# Growth angle and capillary length from the bright ring of a Czochralski crystal

A camera looks vertically down on the meniscus of a silicon crystal with a nominal diameter of 200 mm. A narrow bright band around the hot-zone wall is mirrored in the meniscus as a ring outside the crystal edge. The task is to infer two parameters from the ring: the capillary length $l=\sqrt{\gamma/(\rho_l g)}$ and the growth angle $\alpha_0$. Here $\gamma$ is the surface tension of the melt, $\rho_l$ its density and $g$ the acceleration of gravity.

## Data

The readings below were made for this exercise and rounded as data are. They are not measured properties of silicon. Their errors are taken as independent, and the standard uncertainties include rounding.

| Quantity | Value | Standard uncertainty |
|---|---|---|
| Crystal diameter $D_c$ | 200.00 mm | 0.02 mm |
| Elevation $\psi$ of the main source | 40° | 0.1° |
| Ring diameter $D_b$, main source | 208.71 mm | 0.02 mm |
| Height $h$ of the crystal edge above the flat melt | 7.12 mm | 0.02 mm |
| Elevation $\psi_2$ of a second source | 10° | 0.1° |
| Ring diameter $D_2$, second source | 204.2 mm | 0.2 mm |

Elevations are measured from the horizontal at the reflecting point. The value $g=$ 9.81 m/s² is taken as free of error.

## Model

The premises are:

- The melt is at rest and flat far from the crystal, and the gas density is dropped.
- The crystal is wide, so the meniscus is treated as planar: its curvature around the crystal axis is dropped.
- The crystal grows as a steady cylinder with a vertical side. At its edge the meniscus tangent makes the angle $\alpha_0>0$ with that side.
- All lines of sight are vertical, and reflection is specular.

Let $\varphi$ be the slope angle of the meniscus from the horizontal, in radians in all formulas. At the crystal edge it is $\varphi_e=\pi/2-\alpha_0$.

**Where the ring lies.** At slope $\varphi$ the surface normal is tilted by $\varphi$ from the vertical, away from the crystal. A vertical line of sight is therefore reflected to the angle $2\varphi$ from the vertical. It meets the source when $2\varphi=\pi/2-\psi$, so

$$\varphi_b=\frac{1}{2}\left(\frac{\pi}{2}-\psi\right).$$

For the main source, $\varphi_b$ is 25.0°.

**Meniscus shape.** Let $s$ be the arc length towards the crystal, $x$ the horizontal distance in that direction and $z$ the height above the flat melt. Geometry and the Young–Laplace equation give

$$\frac{dx}{ds}=\cos\varphi,\qquad \frac{dz}{ds}=\sin\varphi,\qquad \frac{d\varphi}{ds}=\frac{z}{l^2}.$$

Dividing the second equation by the third gives $z\,dz=l^2\sin\varphi\,d\varphi$. With $z=0$ at $\varphi=0$, this integrates to $z=2l\sin(\varphi/2)$. Dividing the first equation by the third then gives

$$\frac{dx}{d\varphi}=l\,\frac{\cos\varphi}{2\sin(\varphi/2)}
=l\left[\frac{1}{2\sin(\varphi/2)}-\sin\frac{\varphi}{2}\right]=l\,F'(\varphi),$$

$$F(\varphi)=\ln\tan\frac{\varphi}{4}+2\cos\frac{\varphi}{2}.$$

The ring offset $d=(D_b-D_c)/2$ and the edge height are therefore

$$d=l\,\Delta,\qquad \Delta=F(\varphi_e)-F(\varphi_b),\qquad h=2l\sin\frac{\varphi_e}{2}.$$

## Inversion

The ratio of the two readings eliminates $l$:

$$\frac{d}{h}=R(\varphi_e)=\frac{\Delta}{2\sin(\varphi_e/2)}.$$

To count the solutions, differentiate. With $c=\cos(\varphi_e/2)$,

$$R'(\varphi_e)=\frac{c}{4\sin^2(\varphi_e/2)}\left[2c-\frac{1}{c}-\Delta\right].$$

As $\varphi_e$ grows from $\varphi_b$ to $\pi/2$, $2c-1/c$ falls and $\Delta$ rises, so the bracket falls throughout. It starts positive, because $\Delta=0$ and $\cos\varphi_b>0$. It ends negative, because $2c-1/c=0$ and $\Delta>0$. Hence $R$ rises from zero to a single maximum and then falls.

The data give $d=$ 4.355 mm and $d/h=$ 0.6117. This lies between $R(\pi/2)=$ 0.5600 and the maximum 0.6773, so there are two solutions, one on each side of the maximum. Each gives its own $l=h/[2\sin(\varphi_e/2)]$:

| Candidate | $\alpha_0$ | $l$ |
|---|---|---|
| Steep edge | 11.0° | 5.60 mm |
| Shallow edge | 48.3° | 10.00 mm |

The second ring decides between them. In the difference of the two ring diameters the crystal edge cancels, which leaves a separate estimate of the capillary length:

$$l_2=\frac{D_b-D_2}{2\,[F(\varphi_2)-F(\varphi_b)]},\qquad \varphi_2=\frac{1}{2}\left(\frac{\pi}{2}-\psi_2\right).$$

To first order its variance is

$$u^2(l_2)=\frac{u^2(D_b)+u^2(D_2)+l_2^2\,u^2(\psi)\,[F'(\varphi_b)^2+F'(\varphi_2)^2]}{4\,[F(\varphi_2)-F(\varphi_b)]^2},$$

where both elevations have the uncertainty $u(\psi)$. The result is $l_2=$ 5.59 mm with a standard uncertainty of 0.25 mm. The steep-edge candidate agrees within this uncertainty. The shallow-edge candidate differs by more than ten times as much and is rejected.

The ratio $d/h$ given by the model is plotted against the growth angle $\alpha_0$ for the main source, with $\psi$ fixed at 40°. The horizontal line at the measured ratio crosses the curve on both sides of its maximum: at the accepted angle of 11.0° and at the rejected one of 48.3°.

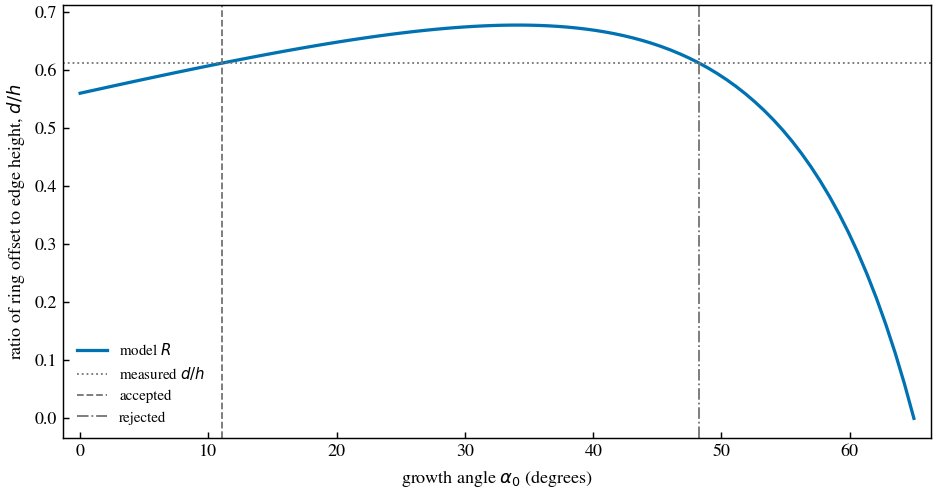

## How data errors carry through

Take the logarithm of $d/h=R$ and vary every quantity to first order. Since $\delta\varphi_e=-\delta\alpha_0$ and $\delta\varphi_b=-\delta\psi/2$,

$$\frac{\delta d}{d}-\frac{\delta h}{h}=K\,\delta\alpha_0+B\,\delta\psi,$$

$$C=\frac{1}{2}\cot\frac{\varphi_e}{2},\qquad K=C-\frac{F'(\varphi_e)}{\Delta},\qquad B=\frac{F'(\varphi_b)}{2\Delta}.$$

Solving for the growth angle gives

$$\delta\alpha_0=\frac{1}{K}\left[\frac{\delta d}{d}-\frac{\delta h}{h}-B\,\delta\psi\right].$$

The height equation gives $\delta l/l=\delta h/h+C\,\delta\alpha_0$, and therefore

$$\frac{\delta l}{l}=\frac{C}{K}\frac{\delta d}{d}+\left(1-\frac{C}{K}\right)\frac{\delta h}{h}-\frac{CB}{K}\,\delta\psi.$$

At the accepted solution $K=$ 0.414, $C=$ 0.607 and $B=$ 1.35, with angles in radians. The two diameters have equal, independent uncertainties, so $u(d)=u(D_b)/\sqrt{2}=$ 0.014 mm. The magnitudes of the contributions are:

| Source of error | In $\alpha_0$ | In $l$ |
|---|---|---|
| Offset $d$ | 0.45° | 0.027 mm |
| Height $h$ | 0.39° | 0.0073 mm |
| Elevation $\psi$ | 0.33° | 0.019 mm |
| Root sum of squares | 0.68° | 0.034 mm |

The offset contributes the largest share to both parameters. A height error reaches $l$ by two routes of opposite sign: directly, with the factor 1, and through $\alpha_0$, with the factor $-C/K$.

## Result

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| Growth angle $\alpha_0$ | 11.0° | 0.7° |
| Capillary length $l$ | 5.60 mm | 0.03 mm |
| $\gamma/\rho_l=g\,l^2$ | 307 cm³/s² | 3.7 cm³/s² |

The last uncertainty follows from $\delta(\gamma/\rho_l)=2gl\,\delta l$. The three values belong to the model and the readings made for this exercise. The rings and the height fix the ratio $\gamma/\rho_l$; separating $\gamma$ from $\rho_l$ requires one of the two as a further input.